# Where does the ambipolar diffusion coefficient come from, and why is it $2D_i$ when $T_e=T_i$?

## Question

I am modelling the late afterglow of an argon discharge in a processing reactor. The power is off, and I take electrons and ions to be at the gas temperature. For the loss of plasma to the walls I have been given

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}\approx D_i\left(1+\frac{T_e}{T_i}\right).$$

With equal temperatures this is $2D_i$. Where does the second $D_i$ come from, if the electrons are no hotter than the ions?

Also, the argument I was shown sets $n_e=n_i$ and then uses an electric field, whose source is $n_i-n_e$. Can the formula be derived in two independent ways, one of which keeps the space charge? What does each way assume?

## Answer

The first derivation below imposes quasineutrality and equal fluxes, and eliminates the field. The second keeps two separate densities and Gauss's law, and finds $D_a$ as the long-wavelength limit of an eigenvalue problem.

### Model and conventions

Take electrons and one species of singly charged positive ions in a uniform neutral gas at rest. There is no magnetic field, and no ionization or recombination in the volume. All quantities vary along one coordinate $x$. The elementary charge is $e>0$, and temperatures are in kelvin.

Species $j=i,e$ has density $n_j$, particle flux $\Gamma_j$, mass $m_j$, a uniform and constant temperature $T_j$, and a constant frequency $\nu_j$ of momentum transfer to the gas. Inertia and electron–ion friction are left out. The electric force, the pressure gradient and the friction against the gas then balance:

$$0=\pm en_jE-k_BT_j\,\partial_xn_j-m_j\nu_j\Gamma_j, \tag{1}$$

with the upper sign for ions. Define the mobilities, both positive, and the diffusion coefficients by

$$\mu_j=\frac{e}{m_j\nu_j},\qquad D_j=\frac{k_BT_j}{m_j\nu_j}=\mu_j\frac{k_BT_j}{e}. \tag{2}$$

The last equality is the Einstein relation. We take $D_e>D_i$. Solving (1) for the fluxes gives

$$\Gamma_i=\mu_in_iE-D_i\,\partial_xn_i,\qquad \Gamma_e=-\mu_en_eE-D_e\,\partial_xn_e. \tag{3}$$

Particle conservation and Gauss's law close the system:

$$\partial_tn_j+\partial_x\Gamma_j=0, \tag{4}$$

$$\varepsilon_0\,\partial_xE=e(n_i-n_e). \tag{5}$$

### Route 1: impose the constraints and eliminate the field

Replace (5) by the premise of quasineutrality: $|n_i-n_e|$ is so small compared with either density that both may be written as $n$ in (3) and (4). Subtracting the two continuity equations gives

$$\partial_x(\Gamma_i-\Gamma_e)=0,$$

so the current density $J=e(\Gamma_i-\Gamma_e)$ is independent of $x$. Suppose that it vanishes on one plane, such as the midplane of a symmetric slab. It then vanishes everywhere, and $\Gamma_i=\Gamma_e\equiv\Gamma$. By (3),

$$\mu_inE-D_i\,\partial_xn=-\mu_enE-D_e\,\partial_xn.$$

This is an algebraic equation for the field, with the solution

$$E=-\frac{D_e-D_i}{\mu_i+\mu_e}\,\frac{\partial_xn}{n}. \tag{6}$$

Since $D_e>D_i$, the field points down the density gradient. It drives ions towards lower density and holds electrons back. Inserting (6) into the ion flux gives

$$\Gamma=-\left[\frac{\mu_i(D_e-D_i)}{\mu_i+\mu_e}+D_i\right]\partial_xn.$$

Over a common denominator the two terms $\mu_iD_i$ cancel, which leaves

$$\Gamma=-D_a\,\partial_xn,\qquad \boxed{D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}}. \tag{7}$$

Continuity now reads

$$\partial_tn=D_a\,\partial_x^2n. \tag{8}$$

The coefficient $D_a$ is a weighted mean of $D_e$ and $D_i$, in which each is weighted by the mobility of the other species.

### Route 2: keep the space charge and find the normal modes

Return to (3)–(5), with no constraint between the densities or between the fluxes. Take an unbounded uniform plasma of density $n_0$ with no applied field, and add a small ripple of wavenumber $k$:

$$n_j=n_0+a_j(t)\cos kx,\qquad E=E_1(t)\sin kx,\qquad |a_j|\ll n_0.$$

Gauss's law fixes the field amplitude:

$$E_1=\frac{e(a_i-a_e)}{\varepsilon_0k}. \tag{9}$$

To first order in the ripple, $n_jE$ in (3) becomes $n_0E$. Define the rates

$$\gamma_j=\frac{en_0\mu_j}{\varepsilon_0},\qquad \gamma=\gamma_i+\gamma_e.$$

The continuity equations then become

$$\frac{d}{dt}\begin{pmatrix}a_i\\a_e\end{pmatrix}=-M\begin{pmatrix}a_i\\a_e\end{pmatrix},\qquad M=\begin{pmatrix}\gamma_i+D_ik^2&-\gamma_i\\-\gamma_e&\gamma_e+D_ek^2\end{pmatrix}. \tag{10}$$

**Decay rates.** A mode proportional to $\exp(-st)$ requires $s$ to be an eigenvalue of $M$, that is, a zero of

$$p(s)=s^2-Ss+P,$$

where the trace and the determinant are

$$S=\gamma+(D_i+D_e)k^2,\qquad P=(\gamma_iD_e+\gamma_eD_i)k^2+D_iD_ek^4.$$

The discriminant equals $(M_{11}-M_{22})^2+4\gamma_i\gamma_e$ and is positive, as are $S$ and $P$. Both roots are therefore real and positive:

$$s_+=\frac{S+\sqrt{S^2-4P}}{2},\qquad s_-=\frac{2P}{S+\sqrt{S^2-4P}}. \tag{11}$$

As $k\to0$, the fast root tends to $\gamma$. Subtracting the rows of (10) in this limit shows that $\gamma$ is the rate at which the charge amplitude $a_i-a_e$ relaxes.

For the slow root define $D_{\rm eff}=s_-/k^2$. As $k\to0$, its denominator in (11) tends to $2\gamma$, so

$$\lim_{k\to0}D_{\rm eff}=\frac{\gamma_iD_e+\gamma_eD_i}{\gamma_i+\gamma_e}=\boxed{\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}}. \tag{12}$$

The factor $en_0/\varepsilon_0$ has cancelled. Decay of each Fourier component at the rate $D_ak^2$ is equivalent to the diffusion equation (8), so the two routes agree.

**Densities and fluxes in the slow mode.** Let $r=a_i/a_e$. The second row of (10) gives

$$r-1=\frac{(D_e-D_{\rm eff})k^2}{\gamma_e}=k^2\lambda^2\left(1-\frac{D_{\rm eff}}{D_e}\right), \tag{13}$$

where, by (2),

$$\lambda^2=\frac{D_e}{\gamma_e}=\frac{\varepsilon_0k_BT_e}{n_0e^2}$$

is the square of the electron Debye length. Direct substitution gives

$$p(D_ik^2)=\gamma_i(D_e-D_i)k^2>0,\qquad p(D_ek^2)=-\gamma_e(D_e-D_i)k^2<0.$$

The smaller root lies between these two arguments, so $D_i<D_{\rm eff}<D_e$. Equation (13) then yields

$$1<r<1+k^2\lambda^2.$$

Continuity gives $\Gamma_j=(s_-a_j/k)\sin kx$, and hence $\Gamma_i/\Gamma_e=r$. For $k\lambda\ll1$ the slow mode thus has nearly equal density amplitudes and nearly equal fluxes. The two premises of Route 1 appear here as results.

The same condition controls the coefficient. Adding $\mu_e$ times the first row of (10) to $\mu_i$ times the second cancels the field terms and gives

$$D_{\rm eff}=\frac{\mu_iD_e+r\mu_eD_i}{\mu_i+r\mu_e}.$$

Numerator and denominator each exceed those of $D_a$ by a factor between 1 and $r$. Hence $D_{\rm eff}/D_a$ lies between $1/r$ and $r$.

**The field.** For small $k$, put $D_{\rm eff}=D_a$ in (13) and use $D_e-D_a=\mu_e(D_e-D_i)/(\mu_i+\mu_e)$. Equation (9) becomes

$$E_1=\frac{D_e-D_i}{\mu_i+\mu_e}\,\frac{ka_e}{n_0},$$

which is (6) to first order in the ripple. This settles your second difficulty. At fixed ripple amplitude the charge imbalance is of order $k^2$, but Gauss's law divides it by $k$. The drift fluxes are therefore of order $k$, like the diffusion fluxes, and they remain in the balance as the relative imbalance tends to zero.

### Mobile electrons and equal temperatures

Write $b=\mu_i/\mu_e$. The Einstein relation gives $\mu_iD_e=\mu_eD_iT_e/T_i$, so

$$D_a=\frac{D_i}{1+b}\left(1+\frac{T_e}{T_i}\right)\;\longrightarrow\;D_i\left(1+\frac{T_e}{T_i}\right)\quad\text{as }b\to0. \tag{14}$$

The limiting form exceeds $D_a$ by the factor $1+b$. In your afterglow $T_e=T_i=T$, so $b=D_i/D_e$ and

$$D_a=\frac{2D_i}{1+b}=(1+f)D_i=(1-f)D_e,\qquad f=\frac{1-b}{1+b}. \tag{15}$$

The field cancels the fraction $f$ of the electron diffusion flux and adds the fraction $f$ to the ion diffusion flux. As $b\to0$, $f\to1$ and (6) becomes $enE=-k_BT\,\partial_xn$. The electric force on the ions then equals the electron pressure force. The ions are pushed by two equal pressure gradients against their own friction, and this supplies the second $D_i$.

**A model afterglow.** Take $T$ = 300 K, an Ar⁺ mass of 40 amu, and walls at $x=\pm L/2$ with $L$ = 2 cm. The assumed mobilities of the model are $\mu_i$ = 0.01 m²/(V s) and $\mu_e$ = 10 m²/(V s), and the following numbers belong to this model. Equations (2) and (7) give

- $D_i$ = 2.585 cm²/s,
- $D_e$ = 2585 cm²/s,
- $D_a$ = 5.165 cm²/s, which is 1.998 times $D_i$.

With the boundary condition $n=0$ at the walls, the lowest mode of (8) is

$$n=n_c(t)\cos\frac{\pi x}{L},\qquad n_c\propto\exp(-t/\tau),\qquad \tau=\frac{L^2}{\pi^2D_a}.$$

The decay time is 78.5 ms. Free diffusion would give 157 ms for the ions and 0.157 ms for the electrons.

### What each route assumes

**Both routes** rest on the force balance (1), with constant coefficients, one ion species, and no volume sources or sinks. Equations (7) and (12) follow from the flux laws (3) whatever the relation between $D_j$ and $\mu_j$. The temperature form (14) needs the Einstein relation as well, and its limit needs $\mu_i\ll\mu_e$.

**Route 1** assumes quasineutrality and zero current. It does not linearize, so the density may vary by a large factor across the vessel.

The zero-current premise fixes the flux and the field. If $J\neq0$, the same elimination gives

$$\Gamma_i=-D_a\,\partial_xn+\frac{\mu_i}{\mu_i+\mu_e}\,\frac{J}{e}.$$

The added term is independent of $x$, so (8) still holds, while (6) and the flux law in (7) acquire terms in $J$.

Quasineutrality can be checked afterwards by putting (6) into Gauss's law. For the slab mode at equal temperatures, with $k=\pi/L$, the field is $E=f(k_BT/e)\,k\tan kx$. With $\lambda$ evaluated at the central density $n_c$, it requires

$$\frac{n_i-n_e}{n}=\frac{f\,k^2\lambda^2}{\cos^3kx}.$$

This ratio reaches 1 at a distance

$$\delta=\frac1k\arcsin\left[(fk^2\lambda^2)^{1/3}\right]$$

from each wall, so the premise for the slab is $\delta\ll L$. At $n_c$ = 10¹⁴ m⁻³ the model has $\lambda$ = 0.120 mm, a relative imbalance of 3.52 × 10⁻⁴ at the midplane, and $\delta$ = 0.450 mm. Because $\lambda^2\propto1/n_c$, the distance $\delta$ grows as the afterglow decays.

**Route 2** assumes a small ripple on a uniform background, with no walls and no applied field. It identifies the diffusion with the slow mode, which presupposes times long compared with $1/s_+$. It gives $D_a$ under the condition $k\lambda\ll1$.

Keeping the inertial term $m_j\partial_t\Gamma_j$ on the left of (1) would replace $\nu_j$ by $\nu_j-s$ in a mode. Leaving out inertia therefore amounts to the premise $s\ll\nu_j$. In the model, with $k=\pi/L$ and $n_0$ = 10¹⁴ m⁻³, the ions have the smaller collision frequency, and $s_+/\nu_i$ = 0.075 and $s_-/\nu_i$ = 5.3 × 10⁻⁸. For this ripple $D_{\rm eff}$ lies below $D_a$ by the fraction 1.8 × 10⁻⁴.

The roots (11) hold within the model at any $k\lambda$. For equal temperatures put $q=k^2\lambda^2$ and $d=D_{\rm eff}/D_i$. Then $\gamma_j=D_j/\lambda^2$, and $p(s)=0$ becomes

$$bq\,d^2-(1+b)(1+q)\,d+2+q=0.$$

The smaller root, with the flux ratio $r=1+q(1-bd)$ from (13), takes these values for the model's $b$ = 0.001:

| $k\lambda$ | $D_{\rm eff}/D_i$ | $\Gamma_i/\Gamma_e$ |
|---|---|---|
| 0.01 | 1.9979 | 1.0001 |
| 0.1 | 1.9881 | 1.0100 |
| 1 | 1.4996 | 1.9985 |
| 10 | 1.0099 | 100.90 |

As $b\to0$ the quadratic becomes linear, and

$$D_{\rm eff}=D_i\,\frac{2+k^2\lambda^2}{1+k^2\lambda^2}.$$

A ripple with $k\lambda\ll1$ decays with the ambipolar coefficient $2D_i$, and one with $k\lambda\gg1$ decays with the free ion coefficient $D_i$.

The step from ambipolar to free ion diffusion lies near $k\lambda=1$, as the plot of the smaller root $D_{\rm eff}/D_i$ at $T_e=T_i$ shows for the model's $b$ = 0.001 and, for comparison, for $b=1/10$. At small $k\lambda$ each curve levels off at the result of Route 1, $D_a/D_i=2/(1+b)$, which is close to 2 only when the electrons are far more mobile than the ions. At large $k\lambda$ both curves fall to 1, and the second $D_i$ is lost.

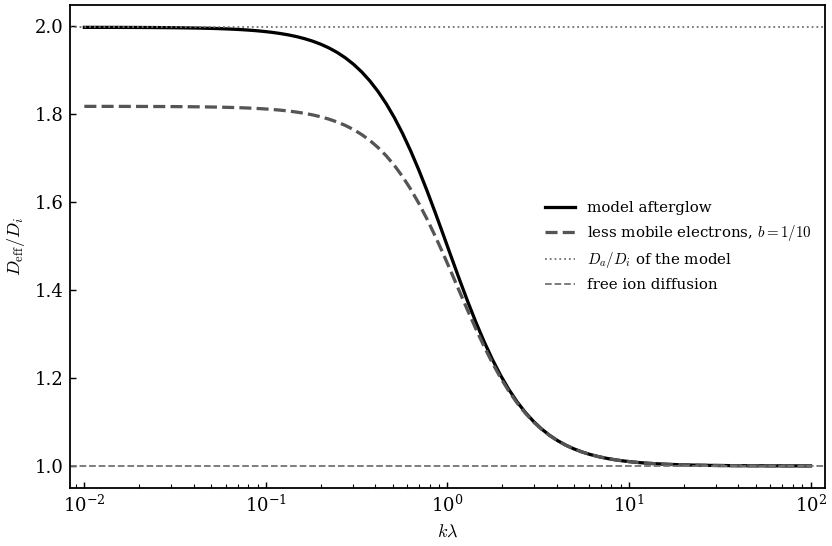

